Appendix. Noise floor and optimal averaging with stochastic forces

1. Premises and conventions

A free energy F(R) is minimised over d centroid coordinates R, using forces estimated by random sampling. The minimum lies at R*, and x = R − R* is the error of the centroids. Angle brackets denote the expectation over the sampling, |x| the Euclidean length, ᵀ the transpose and I the unit matrix. The root-mean-square length ‖x‖ = √⟨|x|²⟩ obeys the triangle inequality. The sign ≃ joins quantities that agree to leading order as the number n of steps grows.

Premise 1. F is twice continuously differentiable, and at every point the eigenvalues of its Hessian lie between two constants k₋ > 0 and k₊. With H the Hessian at R* and b a constant,

∇F = Hx + ρ(x),  |ρ(x)| ≤ b|x|².  (1)

The case b = 0 is called harmonic. In it F(R) − F(R*) = ½xᵀHx.

Premise 2. The n-th force reading, taken at xₙ₋₁, is

fₙ = −∇F(xₙ₋₁) + ξₙ.  (2)

The noise vectors ξₙ are independent and identically distributed, with zero mean and a positive definite covariance S = ⟨ξₙξₙᵀ⟩. Their distribution does not depend on position.

Premise 3. From a fixed start x₀ the centroids move by

xₙ = xₙ₋₁ + hₙfₙ,  (3)

where the steps hₙ are positive scalars, fixed in advance, of dimension length²/energy.

By these premises xₙ₋₁ is a function of ξ₁, …, ξₙ₋₁ and is independent of ξₙ. The product of ξₙ with a function of xₙ₋₁ therefore has zero expectation. The excess energy is defined as E = ⟨F(R) − F(R*)⟩, which in the harmonic case equals ½ tr(H⟨xxᵀ⟩).

2. Constant step: the noise floor

Take the harmonic case with hₙ = h. In an orthonormal eigenbasis of H, equations (2) and (3) separate into one scalar recursion for each mode. For a mode of stiffness k, let x and ξ denote its components and s² the corresponding diagonal element of S. Then xₙ = qxₙ₋₁ + hξₙ with q = 1 − hk, and repeated substitution gives

xₙ = qⁿx₀ + h Σ(j = 1…n) q^(n−j) ξⱼ.  (4)

The mean is qⁿx₀. The variances of the independent terms add, so the variance is

vₙ = h²s² [1 + q² + … + q^(2n−2)].

The series converges if |q| < 1, that is for 0 < hk < 2, and diverges otherwise. In the convergent range the mean tends to zero. Since 1 − q² = hk(2 − hk), the variance tends to

v∞ = hs² / [k(2 − hk)],  (5)

and the excess energy of the mode tends to

E∞ = ½kv∞ = hs² / [2(2 − hk)].  (6)

This is the noise floor: it remains however many steps are taken.

Off-diagonal elements of S correlate the modes. The covariance of modes i and j tends to the fixed point of Cᵢⱼ = qᵢqⱼCᵢⱼ + h²Sᵢⱼ, which is Cᵢⱼ = hSᵢⱼ/(kᵢ + kⱼ − hkᵢkⱼ). As H is diagonal in this basis, the elements with i ≠ j drop out of the energy. If hkᵢ < 2 for every mode, the total floor is

E_floor = Σᵢ hSᵢᵢ / [2(2 − hkᵢ)].  (7)

For h → 0 its leading term is h tr S/4, whatever the stiffnesses. In the same limit the number of steps over which qⁿ falls by a factor e approaches 1/(hk). Halving a small step thus halves the floor and doubles the time needed to forget the start.

3. The best covariance that n readings allow

Stay with the harmonic case and suppose that H is known. Each reading can then be turned into an estimate of the minimum,

yⱼ = Rⱼ₋₁ + H⁻¹fⱼ = R* + H⁻¹ξⱼ.

Wherever the readings are taken, the yⱼ are independent, with mean R* and covariance

Γ = H⁻¹SH⁻¹.  (8)

A linear estimate Σⱼ Wⱼyⱼ with fixed matrices Wⱼ is unbiased for every R* when Σⱼ Wⱼ = I. Write Wⱼ = I/n + Dⱼ, so that Σⱼ Dⱼ = 0. The terms linear in Dⱼ then cancel from the covariance, leaving

Σⱼ WⱼΓWⱼᵀ = Γ/n + Σⱼ DⱼΓDⱼᵀ.

The last sum is positive semidefinite. Hence Γ/n is the least covariance of a linear unbiased estimate, in every direction at once.

For Gaussian noise the bound extends to nonlinear estimates. If each point Rⱼ₋₁ is chosen from the earlier readings, the log-likelihood is −½ Σⱼ ξⱼᵀS⁻¹ξⱼ plus a constant, with ξⱼ = fⱼ + H(Rⱼ₋₁ − R*). Its gradient with respect to R* is Σⱼ HS⁻¹ξⱼ. The covariance of this gradient, the Fisher information, is nHS⁻¹H = nΓ⁻¹. The Cramér–Rao inequality then gives the lower bound Γ/n for any unbiased estimate whose expectation may be differentiated under the integral sign.

The covariance Γ/n is called optimal in these two senses. Its excess energy is

E_opt = tr(HΓ)/(2n) = tr(H⁻¹S)/(2n).  (9)

For one mode this is s²/(2kn), and the floor (6) is nhk/(2 − hk) times as large.

4. Decreasing steps: the last iterate

Let hₙ = h₁n^(−a), with any h₁ > 0 and 0 < a < 1, and allow b ≥ 0. The first aim is a bound on ‖xₙ‖.

Integrating the Hessian along the segment from R* to R gives ∇F = Kx, where K is the mean Hessian on that segment. K is symmetric, with eigenvalues between k₋ and k₊. Once hₙk₊ ≤ 1, the eigenvalues of I − hₙK lie between 0 and 1 − hₙk₋. Square (3), take the expectation and use (1 − hₙk₋)² ≤ 1 − hₙk₋:

‖xₙ‖² ≤ (1 − hₙk₋)‖xₙ₋₁‖² + hₙ² tr S.  (10)

By Bernoulli's inequality, hₙ₋₁/hₙ = [1 + 1/(n − 1)]^a ≤ 1 + a/(n − 1). Because hₙ → 0 and nhₙ → ∞, there is an n₀ ≥ 1 beyond which both hₙk₊ ≤ 1 and a/(n − 1) ≤ hₙk₋/2 hold. Put wₙ = ‖xₙ‖²/hₙ, divide (10) by hₙ, and use (1 − hₙk₋)(1 + hₙk₋/2) ≤ 1 − hₙk₋/2. For n > n₀,

wₙ ≤ (1 − hₙk₋/2) wₙ₋₁ + (hₙk₋/2)(2 tr S/k₋).

The right side is a weighted mean of wₙ₋₁ and 2 tr S/k₋, so it does not exceed the larger of the two. The first n₀ values of wₙ are finite, since each step multiplies ‖x‖² by at most a finite factor and adds hₙ² tr S. Let B be the largest of these values and 2 tr S/k₋. By induction,

‖xₙ‖² ≤ Bhₙ for all n ≥ 1.  (11)

In the harmonic case the coefficient of hₙ can be found. A mode obeys ⟨xₙ²⟩ = (1 − hₙk)²⟨xₙ₋₁²⟩ + hₙ²s². For zₙ = ⟨xₙ²⟩/hₙ this reads

zₙ = (1 − γₙ)zₙ₋₁ + γₙcₙ,  (12)

where cₙ = hₙs²/γₙ and

γₙ = 1 − (1 − hₙk)² hₙ₋₁/hₙ = 2hₙk − a/n + O(hₙ²).

For a < 1 the ratio γₙ/hₙ tends to 2k. Thus γₙ eventually lies between 0 and 1, its sum diverges, and cₙ tends to c = s²/(2k). For any ε > 0, once |cₙ − c| ≤ ε, equation (12) gives

|zₙ − c| − ε ≤ (1 − γₙ)(|zₙ₋₁ − c| − ε).

The product of the factors 1 − γₙ tends to zero because the sum of the γₙ diverges. As ε is arbitrary, zₙ → c. For one mode, and for the energy summed over modes,

⟨xₙ²⟩ ≃ hₙs²/(2k),  E_last ≃ hₙ tr S/4.  (13)

The floor is gone, but the energy falls as n^(−a). Its ratio to the optimum is nhₙk/2 for each mode, to leading order, and grows as n^(1−a).

The choice a = 1 restores the rate 1/n under a condition. Now γₙ/hₙ → 2k − 1/h₁, and for h₁k > 1/2 the same argument gives

n⟨xₙ²⟩ → h₁²s²/(2h₁k − 1) = (s²/k²) [1 + (h₁k − 1)²/(2h₁k − 1)].

This equals the optimum s²/k² if and only if h₁k = 1. The stiffness must then be known, and one scalar h₁ cannot meet the condition for two different stiffnesses.

5. Averaging the iterates

Return to 0 < a < 1 with b ≥ 0. Leave the iteration unchanged, and report the mean of the n points at which the forces were read. Its error is

x̄ₙ = (1/n) Σ(j = 0…n−1) xⱼ.  (14)

Equations (1) to (3) can be rearranged as

Hxⱼ₋₁ = ξⱼ − (xⱼ − xⱼ₋₁)/hⱼ − ρ(xⱼ₋₁).

Sum over j from 1 to n and multiply by H⁻¹/√n:

√n x̄ₙ = H⁻¹ (Σⱼ ξⱼ)/√n − H⁻¹(rₙ + pₙ)/√n,  (15)

where rₙ = Σⱼ (xⱼ − xⱼ₋₁)/hⱼ and pₙ = Σⱼ ρ(xⱼ₋₁). The first term on the right is √n times the error of the best linear estimate of Section 3, and it has covariance Γ for every n. It remains to show that the two remainders vanish.

Summation by parts gives

rₙ = xₙ/hₙ − x₀/h₁ − Σ(j = 1…n−1) (1/hⱼ₊₁ − 1/hⱼ) xⱼ.

By (11) the first term has root-mean-square length at most √(B/h₁) n^(a/2). Concavity of j^a gives 1/hⱼ₊₁ − 1/hⱼ ≤ a j^(a−1)/h₁, so the j-th term of the sum has root-mean-square length at most √(B/h₁) a j^(a/2−1). This power decreases with j, so the sum of a j^(a/2−1) is bounded by the integral of a t^(a/2−1) from 0 to n, which is 2n^(a/2). The triangle inequality yields

‖rₙ‖/√n ≤ 3√(B/h₁) n^((a−1)/2) + |x₀|/(h₁√n).  (16)

The right side tends to zero because a < 1.

In the harmonic case pₙ = 0. Multiply (15) by its transpose and take the expectation. By the Cauchy–Schwarz inequality the cross terms are bounded by a constant times (16), so

n⟨x̄ₙx̄ₙᵀ⟩ = H⁻¹SH⁻¹ + O(n^((a−1)/2)).  (17)

The mean ⟨x̄ₙ⟩ = −H⁻¹⟨rₙ⟩/n vanishes faster than 1/√n, again by (16). The covariance of the average is therefore Γ/n to leading order, and its excess energy is E ≃ E_opt.

For b > 0, equations (1) and (11), with the same comparison of a sum to an integral, give

⟨|pₙ|⟩/√n ≤ b|x₀|²/√n + bBh₁ n^(1/2−a)/(1 − a).  (18)

This tends to zero if a > 1/2. By Markov's inequality both remainders in (15) then tend to zero in probability. The central limit theorem applies to the first term, and by Slutsky's theorem the remainders do not alter its limit.

The result is the averaging theorem of Polyak and Ruppert. Under Premises 1 to 3, with hₙ = h₁n^(−a) and 1/2 < a < 1, the distribution of √n x̄ₙ tends to a Gaussian of zero mean and covariance H⁻¹SH⁻¹. Neither the steps nor the average use H or S, and the limit is independent of h₁, a and x₀. The condition a < 1 removes the remainder left by the iteration, and a > 1/2 removes the one left by anharmonicity.

In the harmonic case a constant step with 0 < hk < 2 for every mode also gives the limit Γ, because rₙ = (xₙ − x₀)/h then has bounded root-mean-square length. The cancellation of h can be seen in one mode. By (4), late iterates l steps apart have covariance v∞q^|l|, and the sum over all integers l is

v∞(1 + q)/(1 − q) = s²/k².

A smaller step lowers v∞ and raises (1 + q)/(1 − q) = (2 − hk)/(hk) by compensating factors.

6. Illustration: a model hydrogen centroid in PdH

Consider one hydrogen atom of mass m = 1.008 amu at T = 100 K in a rigid, tetragonally distorted palladium cage. Its potential energy is taken to be a sum over three Cartesian axes of terms V(X) = ½κX² + ¼λX⁴. The assumed parameters are κ = 0.1 eV/Å² on one soft axis, κ = 0.5 eV/Å² on two stiff axes, and λ = 4 eV/Å⁴ on all three. The results are those of this model and not of the material.

On each axis the stochastic self-consistent harmonic approximation writes X = R + u. The displacement u is distributed as in a quantum oscillator of auxiliary force constant Φ, that is as a Gaussian of zero mean and variance

σ² = [ħ/(2mω)] coth[ħω/(2k_BT)],  ω = √(Φ/m).  (19)

The function minimised is the Gibbs–Bogoliubov bound F = F_Φ + ⟨V(R + u)⟩ − ½Φσ², where F_Φ = k_BT ln[2 sinh(ħω/(2k_BT))] is the free energy of the oscillator. With ⟨u⁴⟩ = 3σ⁴,

⟨V(R + u)⟩ = ½κ(R² + σ²) + ¼λ(R⁴ + 6R²σ² + 3σ⁴).

The minimum in R lies at R* = 0, with curvature k = κ + 3λσ². Since dF_Φ/dΦ = ½σ², the derivative of F with respect to Φ at R* is ½(κ + 3λσ² − Φ) dσ²/dΦ. It vanishes when

Φ = κ + 3λσ² = k.  (20)

Φ is held at the solution of (19) and (20) during the search for the centroid.

A force reading is the mean of −V′(R + u) + Φu over N = 10 independent configurations, drawn afresh at each step with no symmetry imposed. Since ⟨u⟩ = 0, its expectation is −∂F/∂R. At R* one configuration contributes −λ(u³ − 3σ²u), and with ⟨u⁶⟩ = 15σ⁶ the variance of a reading is

s² = λ²(15 − 18 + 9)σ⁶/N = 6λ²σ⁶/N.  (21)

The potential is a sum over the axes and the axes are sampled independently, so H and S are diagonal. The search is modelled with H and S held at these values for all x, so that Premises 1 to 3 hold with b = 0. The noise is not Gaussian, and (9) is here the optimum among linear unbiased estimates.

A constant step h = 1 Å²/eV gives the following values.

Quantity | Soft axis | Each stiff axis
Stiffness k (eV/Å²) | 0.601 | 0.906
Width σ (Å) | 0.204 | 0.184
Force noise s (eV/Å) | 0.0265 | 0.0193
Product hk | 0.601 | 0.906
Centroid scatter √v∞ (Å) | 0.0288 | 0.0194
Floor E∞ (meV) | 0.250 | 0.171

Both values of hk lie in the convergent range, and the total floor (7) is 0.591 meV.

To compare the methods at finite n, let Q(j, i) be the product of the factors 1 − hₗk for l = i + 1, …, j, with Q(i, i) = 1. Repeated substitution gives xⱼ = Q(j, 0)x₀ + Σ(i = 1…j) Q(j, i)hᵢξᵢ. With Aᵢ = (1/n) Σ(j = i…n−1) Q(j, i), the mean squares are

⟨xₙ²⟩ = Q(n, 0)²x₀² + s² Σ(i = 1…n) hᵢ²Q(n, i)²,  (22)

⟨x̄ₙ²⟩ = A₀²x₀² + s² Σ(i = 1…n−1) hᵢ²Aᵢ².  (23)

Each is multiplied by ½k and summed over the three axes. Take x₀ = 0.05 Å on each axis and n = 50 steps. For the decreasing steps take h₁ = 1 Å²/eV and a = 0.6.

Estimate | Excess energy (meV) | Ratio to E_opt
Constant step, last iterate | 0.591 | 29.8
Decreasing steps, last iterate | 0.0393 | 1.98
Decreasing steps, average | 0.0259 | 1.30
Constant step, average | 0.0211 | 1.06
Optimum (9) | 0.0199 | 1

All four estimates come from runs of 500 configurations. Both averages lie closer to the optimum than either last iterate. The constant-step average is the closest in this harmonic model, while the guarantee (18) for b > 0 belongs to the decreasing steps. By (7) and (21) the floor is proportional to 1/N, so lowering it to the energy of the decreasing-step average would take 22.9 times as many configurations per step.

For a run of n = 10000 decreasing steps, the leading terms (13) and (9) are 0.00144 meV for the last iterate and 9.94 × 10⁻⁵ meV for the average. Their ratio, 14.5, is gained from the same force readings and without knowledge of H.

Replacing the last iterate by the average (14) brings the excess energy to the optimum (9) at large n, as the plot against n shows for this model with h = h₁ = 1 Å²/eV, a = 0.6 and x₀ = 0.05 Å on each axis. With a constant step the last iterate stays on the floor (7), while the average of the same run joins the optimum and falls as 1/n. With decreasing steps the leading term (13) for the last iterate falls only as n^(−a), and the two points mark the exact values from (22) and (23) at n = 50.

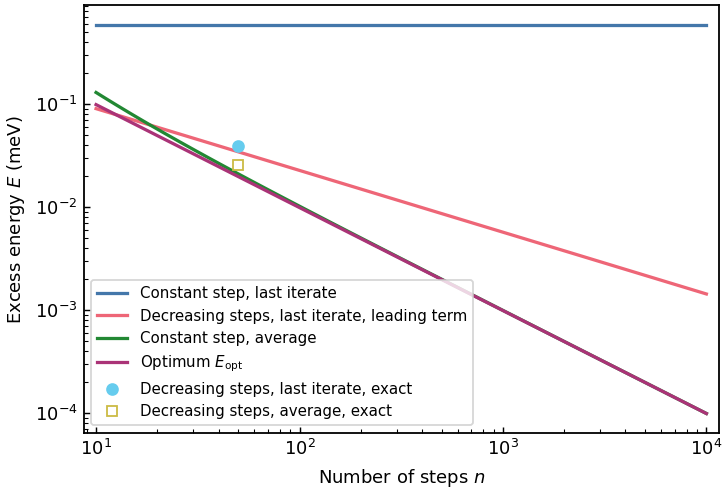

